# Oxidation time for complete removal of a boron-rich layer

Dear colleague,

**Problem.** A flat SiB$_6$-like layer, 20 nm thick, covers a silicon wafer. It starts bare and is oxidised in dry oxygen at 950 °C. How long does it take to convert the whole layer to mixed oxide?

Treat the layer as a model compound SiB$_n$ with $n=$ 6. The remaining parameters are assumed values for this model at the stated temperature and a fixed oxygen pressure:

| Quantity | Assumed value |
|---|---|
| formula units per volume of layer, $N_f$ | 1.6 × 10²² cm⁻³ |
| oxide volume per volume of layer consumed, $b$ | 3.5 |
| diffusivity of O$_2$ in the oxide, $D$ | 5 × 10⁻⁹ cm²/s |
| dissolved O$_2$ at the outer oxide surface, $C^*$ | 5 × 10¹⁶ cm⁻³ |
| interface rate constant, $k$ | 10⁻³ cm/s |

Here "removal" means that the boride is used up; its oxide stays on the wafer. The premises are:

- All silicon and boron of the layer stay in one uniform oxide. No boron evaporates or enters the wafer, and the wafer does not oxidise while the layer lasts.
- The lateral dimensions are fixed, so the expansion goes into thickness.
- O$_2$ crosses the oxide in a quasi-steady state, with the same flux at every depth. Dissolved O$_2$ is left out of the oxygen balance.
- At the inner interface, where the dissolved concentration is $C_i$, the reaction consumes $kC_i$ molecules of O$_2$ per area and time.

**Solution.**

*1. Count the oxygen.* The balanced reaction is

$$\mathrm{SiB}_n+\left(1+\tfrac{3n}{4}\right)\mathrm{O_2}\;\rightarrow\;\mathrm{SiO_2}+\tfrac n2\,\mathrm{B_2O_3}.$$

Each formula unit therefore takes up $1+3n/4=$ 5.5 molecules of O$_2$. A unit volume of layer becomes a volume $b$ of oxide, so the O$_2$ count per volume of mixed oxide is

$$N_1=\frac{(1+3n/4)\,N_f}{b}.$$

With the assumed values of $N_f$ and $b$, $N_1=$ 5.5 × (1.6 × 10²² cm⁻³)/3.5 = 2.51 × 10²² cm⁻³.

*2. Find the flux.* Let $X$ be the oxide thickness. Diffusion and reaction carry the same flux $F$:

$$F=\frac{D\,(C^*-C_i)}{X}=kC_i .$$

Eliminating $C_i$ gives

$$F=\frac{D\,C^*}{X+D/k}.$$

*3. Integrate the growth.* New oxide of thickness $dX$ binds $N_1\,dX$ molecules of O$_2$ per area, so $N_1\,dX/dt=F$. Separating the variables and starting from $X=0$ at $t=0$, we get

$$\int_0^X\left(X'+\frac Dk\right)dX'=\frac{DC^*}{N_1}\,t .$$

Doing the integral and multiplying by 2 gives

$$X^2+AX=Bt,\qquad A=\frac{2D}{k},\qquad B=\frac{2DC^*}{N_1}.$$

*4. Stop the clock.* The layer is gone when its full thickness $w$ has become oxide of thickness $X=bw$. Hence

$$\boxed{\,t=\frac{bw\,(bw+A)}{B}\,}$$

*5. Put in the numbers.* The final oxide thickness is

$bw=$ 3.5 × 20 nm = 70 nm.

The two growth coefficients are

$A=$ 2 × (5 × 10⁻⁹ cm²/s)/(10⁻³ cm/s) = 1.00 × 10⁻⁵ cm = 100 nm,

$B=$ 2 × (5 × 10⁻⁹ cm²/s) × (5 × 10¹⁶ cm⁻³)/(2.51 × 10²² cm⁻³) = 1.99 × 10⁻¹⁴ cm²/s = 1.99 nm²/s.

The removal time follows:

$t=$ (70 nm) × (70 nm + 100 nm)/(1.99 nm²/s) = 5984 s.

**Answer: the model layer is fully converted after 99.7 minutes.**

*6. See where the time goes.* Inserting $A$, $B$ and $N_1$ splits the result into two parts:

$$t=\underbrace{\frac{(1+3n/4)\,N_f\,w}{k\,C^*}}_{\text{reaction}}+\underbrace{\frac{(1+3n/4)\,N_f\,b\,w^2}{2DC^*}}_{\text{diffusion}} .$$

The reaction part is 3520 s and the diffusion part is 2464 s, so the interface reaction takes the larger share here. The expansion $b$ enters through the diffusion part alone: at fixed $N_f$, a more voluminous oxide lengthens the path of the O$_2$ but leaves the amount of O$_2$ needed unchanged.

Would the reaction still take the larger share if the layer were thicker? The plot shows the removal time and its two parts against the layer thickness $w$, with $n=$ 6 and all the assumed values in the table held fixed. The reaction part grows linearly and the diffusion part quadratically, so diffusion takes the larger share once $w$ exceeds $A/b=$ 28.6 nm, which is thicker than the marked layer of the problem.

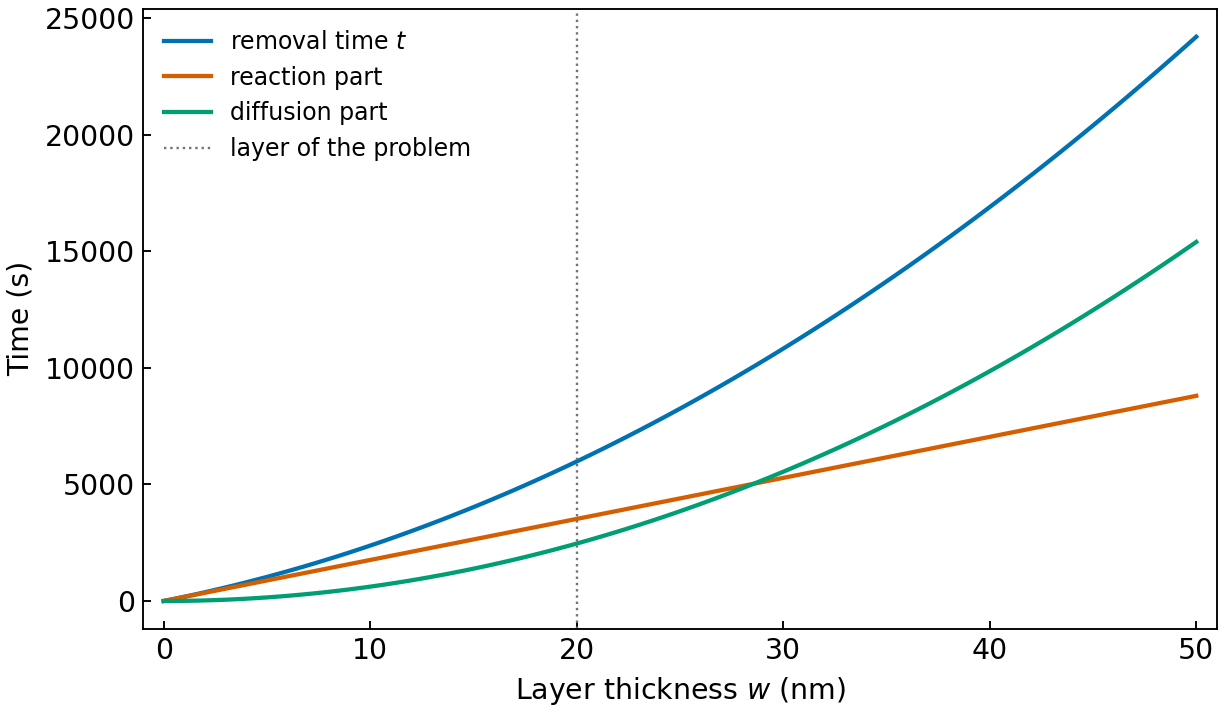

The quadratic term also tells you what to expect if you interrupt the run. Half of the layer is consumed after

$$t_{1/2}=\frac{(bw/2)\,(bw/2+A)}{B},$$

which is 2376 s. The second half takes longer than the first by

$$t-2t_{1/2}=\frac{(bw)^2}{2B},$$

or 1232 s. Doubling the time needed for half the layer would therefore leave some boride behind.